# Inferring the electron-wind traction on an aluminium grain boundary

A current that crosses a grain boundary loses extra voltage there, and its electrons hand extra momentum to the boundary atoms. The voltage is accessible to probes. This tutorial derives the wind traction from it and then works backwards: from voltages, a Hall coefficient and a sample of atomic forces to the parameters of the model, with their errors.

## Model and conventions

An aluminium bicrystal contains one flat high-angle boundary. The current density $J>0$ is normal to it and defines the $x$ direction, so electrons move along $-x$. The elementary charge is $e>0$. The premises are:

- The conduction electrons are free, with mass $m$, and scatter in the grains with one relaxation time $\tau$.
- The ions form a uniform positive background of charge density $en$, where $n$ is the electron density in the grains.
- The state is steady and isothermal, and all quantities are averaged over planes parallel to the boundary.

Take a slab of thickness $d$ around the boundary, with both faces in regions where the field and the electron distribution have their homogeneous grain values. The voltage across it is

$$V=\int E\,dx=J(\rho d+g).$$

Here $\rho$ is the grain resistivity. The equation defines $g$, the specific boundary resistance, in ohm times area.

## From voltage to traction

**Force on the electrons.** Let $\nu(x)$ be the local electron density. Gauss's law reads $\varepsilon_0\,dE/dx=e(n-\nu)$. The field therefore exerts on the electrons, per unit area of slab, the force

$$-e\int \nu E\,dx=-en\int E\,dx+\varepsilon_0\int E\frac{dE}{dx}\,dx=-enV.$$

The second integral equals $\varepsilon_0/2$ times the difference of $E^2$ between the faces, which is zero. Charge that piles up near the boundary thus leaves the result unchanged.

**Momentum handed over.** The electron momentum in the slab is constant in time, and equal amounts of momentum flow through the two faces. The electrons therefore pass the whole force $-enV$ on to the scatterers.

**Share of the grains.** The particle flux is $-J/e$ at every $x$, so the momentum density is $-mJ/e$. Grain scattering transfers $-mJ/(e\tau)$ per unit volume and time. In the homogeneous region this balances the field force $-enE$, which gives $E=\rho J$ with $\rho=m/(ne^2\tau)$. The grain share over the thickness $d$ is hence $-en\rho Jd$.

**Share of the boundary.** The remainder is the wind traction:

$$t_x=-enV+en\rho Jd=-engJ .$$

It points along the electron flow and has the magnitude $t=engJ$.

This is the wind part of the force. The field also pulls the positive background with $+enV$ per unit area, so the wind and the direct force on the complete slab add up to zero. The atomic forces below are accordingly wind forces, with the direct force left out.

**Mean force per atom.** Let $N_s$ be the number of participating atoms per unit boundary area, meaning those atoms whose wind forces add up to $t$. Their mean force along the electron flow is

$$\bar f=\frac{engJ}{N_s}.$$

This holds however unevenly the atoms share the traction.

## What the data must supply

The unknowns are $\rho$, $g$, $n$ and $N_s$. Three kinds of data fix them.

1. **Voltage against probe separation.** Two probes straddle the boundary at separation $d$. Since $V=V_0+sd$, the intercept is $V_0=gJ$ and the slope is $s=\rho J$.
2. **Hall coefficient.** In a magnetic field $B$ along $z$, the transverse force on electrons of drift velocity $u=-J/(ne)$ vanishes when $E_y=uB$. Hence $R_H=E_y/(JB)=-1/(ne)$.
3. **Wind forces on sampled atoms.** A transport calculation for the same boundary at a stated current density $J_c$ gives forces whose average estimates $\bar f$.

The inverse formulas follow:

$$g=\frac{V_0}{J},\qquad \rho=\frac{s}{J},\qquad n=\frac{1}{e|R_H|},$$

$$t=\frac{V_0}{|R_H|},\qquad N_s=\frac{V_0}{|R_H|\,\bar f}\,\frac{J_c}{J}.$$

If $R_H$ is known independently of the specimen's cross-section, the traction needs no value of $J$. An error in the cross-section, which falsifies $J$, then alters $g$ and $N_s$ but leaves $t$ as it was.

## The data

All values in this section are made for the exercise and rounded as data are. The parameters inferred from them belong to the free-electron model of this made-up specimen.

The current density is 2 × 10⁶ A/cm², with a relative standard error of 2 % from the cross-section. This error is common to all voltage readings.

| Probe separation (nm) | Voltage (µV) |
|---|---|
| 100 | 61.0 |
| 200 | 116.6 |
| 300 | 172.7 |
| 400 | 229.0 |

Each voltage has an independent standard error $\sigma$ of 0.3 µV, which includes rounding and the random error of probe placement. All probes stand in the homogeneous regions.

The Hall coefficient, measured at the same temperature on a separate sample of the grain metal with an independently determined cross-section, is negative. Its magnitude is 0.0345 mm³/C with a standard error of 0.0007 mm³/C.

The transport calculation takes $J_c$ equal to the nominal current density above. Eight participating atoms, drawn independently and with equal chance, have these wind forces along the electron flow, in meV/µm: 31, 38, 29, 41, 35, 33, 40, 32.

**Task.** Find $\rho$, $g$, $n$, $t$ and $N_s$ with their standard errors.

## Solution: the values

**Straight line.** With $N=4$ readings, mean separation $\bar d$, mean voltage $\bar V$ and $S=\sum(d_i-\bar d)^2$, least squares gives

$$s=\frac{\sum(d_i-\bar d)V_i}{S},\qquad V_0=\bar V-s\bar d .$$

The slope is 0.5601 µV/nm and the intercept is 4.80 µV. The squared residuals, divided by $\sigma^2$ and summed, give 1.41. The expected value is $N-2=2$ for a correct line and correct $\sigma$, so the scatter gives no reason to reject either.

**Resistances.** Division by $J$ yields $\rho$ = 28.0 Ω nm and $g$ = 240 Ω nm².

**Electron density.** The Hall coefficient yields $n$ = 181 nm⁻³.

**Traction.** The ratio $V_0/|R_H|$ is 139 kPa.

**Participating atoms.** The mean of the eight forces is 34.9 meV/µm. Dividing the traction by it gives $N_s$ = 24.9 nm⁻².

## Solution: the errors

**Intercept and slope.** Both are linear in the voltages. Independent errors of equal size $\sigma$ give

$$\sigma_s^2=\frac{\sigma^2}{S},\qquad \sigma_0^2=\sigma^2\left(\frac1N+\frac{\bar d^2}{S}\right),\qquad \mathrm{cov}(V_0,s)=-\frac{\sigma^2\bar d}{S}.$$

The intercept has a standard error $\sigma_0$ of 0.367 µV, or 7.7 % of its value.

The voltage less the grain part, $V-sd$, is plotted against the probe separation, with $s$ held at the fitted 0.5601 µV/nm and $\sigma$ at 0.3 µV. The two curves lie one standard error of the fitted line above and below it. They are closest at the mean separation of 250 nm and spread towards $d=0$, where their distance from the intercept is $\sigma_0$.

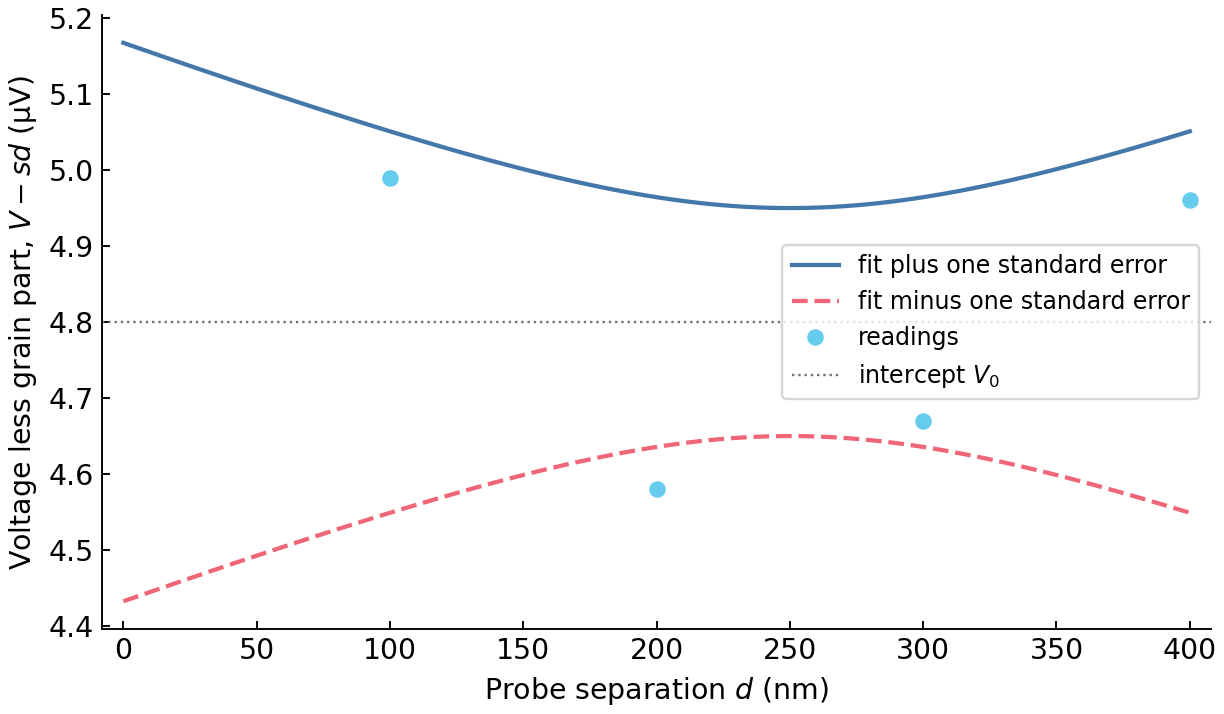

**Mean force.** The standard error follows from the scatter of the $M=8$ sampled forces:

$$\sigma_f^2=\frac{1}{M(M-1)}\sum_{k=1}^{M}(f_k-\bar f)^2 .$$

It is 1.6 meV/µm, or 4.4 %.

**Derived parameters.** Write $r_0$, $r_s$, $r_J$, $r_R$ and $r_f$ for the relative standard errors of $V_0$, $s$, $J$, $R_H$ and $\bar f$. The inverse formulas are products of powers $\pm1$. To first order, relative changes therefore add with these signs, and for independent data their variances add:

$$r_g^2=r_0^2+r_J^2,\qquad r_\rho^2=r_s^2+r_J^2,\qquad r_n=r_R,$$

$$r_t^2=r_0^2+r_R^2,\qquad r_{N_s}^2=r_0^2+r_J^2+r_R^2+r_f^2 .$$

| Parameter | Value | Standard error | Relative error (%) |
|---|---|---|---|
| $\rho$ (Ω nm) | 28.0 | 0.56 | 2.0 |
| $g$ (Ω nm²) | 240 | 19 | 7.9 |
| $n$ (nm⁻³) | 181 | 3.7 | 2.0 |
| $t$ (kPa) | 139 | 11 | 7.9 |
| $N_s$ (nm⁻²) | 24.9 | 2.3 | 9.3 |

The intercept makes the largest contribution to the error of $N_s$.

## Errors that must not be combined blindly

The table entries for $g$, $n$ and $N_s$ share data, so their errors are correlated. Suppose they are used to recompute the mean force at $J_c$:

$$\frac{engJ_c}{N_s}=\bar f .$$

The intercept, $J$ and $R_H$ cancel, and the relative error is $r_f$, which is 4.4 %. Treating $g$, $n$ and $N_s$ as independent would give 12 %.

A second correlation appears in the length of grain metal that has the same resistance as the boundary:

$$\ell=\frac g\rho=\frac{V_0}{s},\qquad r_\ell^2=r_0^2+r_s^2-\frac{2\,\mathrm{cov}(V_0,s)}{V_0s}.$$

The negative covariance makes the last term positive and so raises the error. Here $\ell$ is 8.57 nm with a relative error of 7.9 %.

## Where to improve the measurement

**A common offset in separation.** Let every true separation exceed its recorded value by $\delta$. Then $V=V_0+s\delta+sd$ in terms of the recorded $d$, and the inferred intercept is too large by $s\delta$. The relative error in $g$, $t$ and $N_s$ is

$$\frac{s\delta}{V_0}=\frac{\delta}{\ell}.$$

An offset of 1 nm changes these three parameters by 12 %. That exceeds the random error of the intercept, and the fit residuals don't reveal it, since the shifted data still lie on a straight line. The error table takes this offset as zero.

**Choice of separations.** Multiplying all separations by one factor leaves $\bar d^2/S$, and with it $\sigma_0$, unchanged at fixed $\sigma$. Subtracting the same length from all of them lowers $\bar d$ and keeps $S$. With every separation shortened by 50 nm, $\sigma_0$ falls from 0.367 µV to 0.307 µV, provided that the probes remain in the homogeneous regions.

**Repetition.** Taking the full set of voltages $k$ times with independent errors multiplies both $N$ and $S$ by $k$. The intercept error then falls as $1/\sqrt{k}$, while the shift $s\delta$ stays. Calibrating the zero of the separation and repeating the readings therefore address two different parts of the error in the traction.